**Student:** If my tungsten surface energy drifts with slab thickness, I take the bulk energy from the slope. Why should I care about k-point meshes?

**Lecturer:** First, the drift. Let a symmetric slab of $N$ layers have energy $E_N=N\varepsilon+2\Sigma\gamma$, where $\Sigma$ is the area of one face and $\gamma$ the surface energy per area. A separate bulk run gives $\varepsilon+d$ per layer. Then

$$\frac{E_N-N(\varepsilon+d)}{2\Sigma}=\gamma-\frac{Nd}{2\Sigma}.$$

For $d\neq0$ the error grows linearly without limit.

**Student:** And the slope gives $\varepsilon$ itself, so the drift is gone.

**Lecturer:** Provided $\varepsilon$ is the same number in every slab. That is where a common in-plane mesh enters. Drop it: let the meshes of two slabs, $N_1<N_2$, add errors $d_1$ and $d_2=d_1+\delta$ per layer. I keep $\gamma$ itself free of mesh error:

$$E_i=N_i(\varepsilon+d_i)+2\Sigma\gamma .$$

The slope is now

$$\frac{E_2-E_1}{N_2-N_1}=\varepsilon+d_1+\frac{N_2\,\delta}{N_2-N_1}.$$

**Student:** So the slope is slightly off. The intercept is what I want.

**Lecturer:** The intercept inherits the error. Subtract $N_1$ times the slope from $E_1$: the terms in $\varepsilon$ and $d_1$ cancel, and dividing by $2\Sigma$ leaves

$$\gamma_{\rm fit}-\gamma=-\frac{N_1N_2}{N_2-N_1}\,\frac{\delta}{2\Sigma}.$$

The shared error $d_1$ has dropped out; the mismatch $\delta$ has not.

**Student:** My W$(1\,1\,0)$ slabs have 7 and 11 layers. Surely a small mismatch is harmless?

**Lecturer:** Let's model them. Assume a body-centred cubic lattice with parameter $a=$ 3.2 Å and one atom per layer in the surface cell, so $\Sigma=a^2/\sqrt2=$ 7.24 Å². Assume also $\delta=$ 2 meV per layer. The fitted surface energy shifts by −0.0426 J/m².

**Student:** Still better than a mismatched bulk reference.

**Lecturer:** Check it. Take a bulk energy with the first slab's error, $\varepsilon+d_1$, and apply it to the second slab. The shift is $+N_2\delta/(2\Sigma)$, or 0.0243 J/m². The fit's error is larger in magnitude by the factor $N_1/(N_2-N_1)=$ 1.75.

**Student:** Then I'll use thicker slabs.

**Lecturer:** With the same gap $m=N_2-N_1$ and the same $\delta$, the prefactor is $N_1(N_1+m)/m$, which grows quadratically with $N_1$. For 17 and 21 layers the model shift becomes −0.197 J/m².

The plot below shows the magnitude of the shift against $N_1$ for the fit and for the mismatched bulk reference, with the gap held at $m=4$ layers and $\delta$ at 2 meV per layer. The two errors are equal at $N_1=m$; for thicker slabs the fit's error curves upward, away from the straight line of the bulk reference.

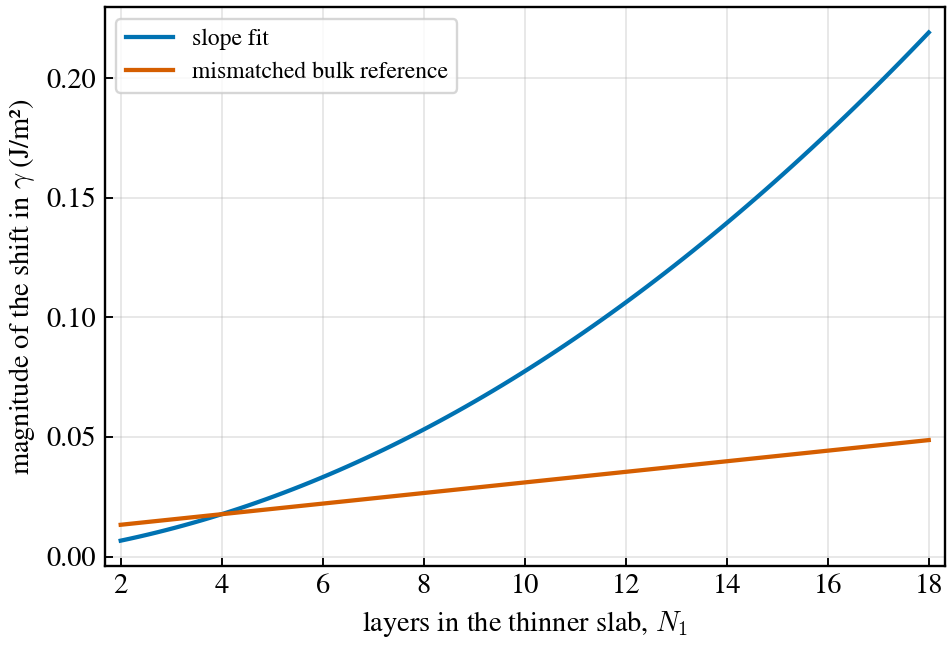

**Student:** Fine, a wider gap. Keep the thin slab and make the other enormous.

**Lecturer:** As $N_2\to\infty$ at fixed $\delta$, the shift tends to $-N_1\delta/(2\Sigma)$. For your thin slab that is −0.0155 J/m², so the error survives.

**Student:** But my two points lie perfectly on the line!

**Lecturer:** Any two points do, so the fit cannot reveal $\delta$. Run both slabs with the same in-plane mesh, so that $d_1=d_2$. In this model $\delta$ is then zero and the intercept returns $\gamma$, whatever the size of the shared error.